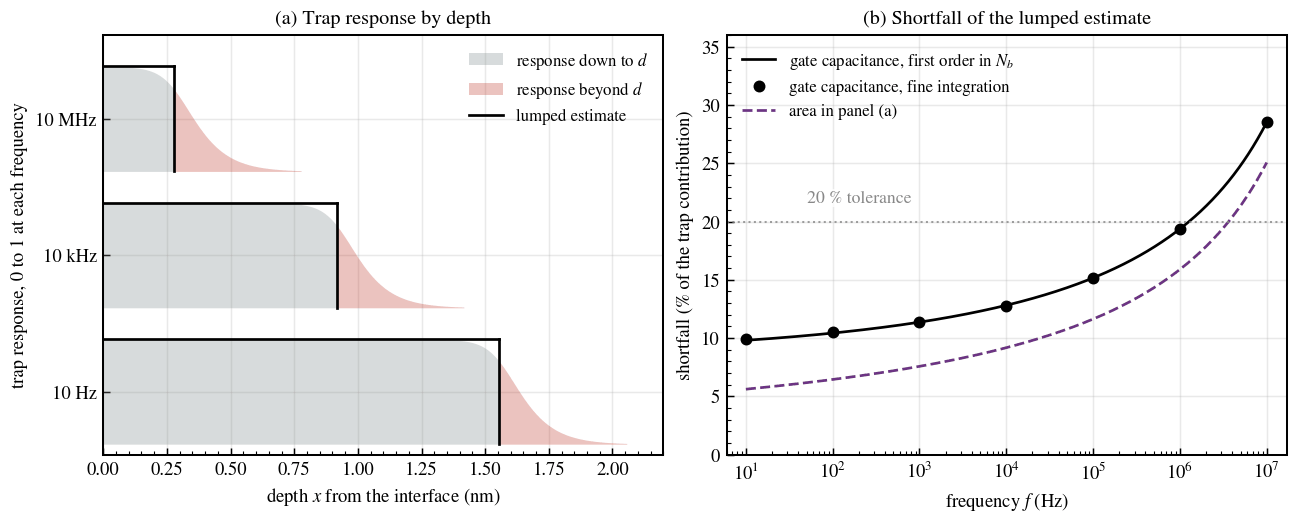

**Prediction: let the electron wave fade twice as fast inside the insulator.**

The figure comes from a model of a capacitor whose insulator, with a permittivity like that of zirconium oxide, contains evenly spread electron traps. Electrons reach them by tunnelling, so deeper traps respond more slowly. The simple "lumped" formula counts every trap down to a depth $d$ as fully responding, places them all at $d/2$, and ignores the rest.

In panel (a), the formula keeps the black box and loses the red tail. The tail has nearly the same width at all three frequencies, while the box shrinks as frequency rises. The lost share therefore grows, as the dashed curve in (b) shows.

A trap's response time is $\tau=t_0e^{2\kappa x}$, where $x$ is its depth, $t_0$ the response time at the interface and $\kappa$ the decay constant of the wave. Double $\kappa$, keep everything else, and each response time is found at half its former depth. The 10 Hz box should then end near 0.78 nm, with a tail half as wide. Box and tail shrink together, so **the dashed curve should stay where it is**.

The solid curve should move. It lies above the dashed one because deeper traps, being nearer the gate, count for more in the gate capacitance, and the lost tail is the deepest part. With all depths halved, this advantage roughly halves too. **The solid curve should drop about halfway towards the dashed one.**

Now follow the dotted 20 % line. The solid curve crosses it just above 1 MHz, the dashed curve further right. The new crossing should fall about midway between them on the logarithmic axis, near 2 MHz.

So, for a 20 % tolerance on the traps' contribution, the simple formula is good enough from 10 Hz to about 1 MHz as drawn, and should serve to about 2 MHz after the change.

Timing: the calculation behind this took 0.31 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
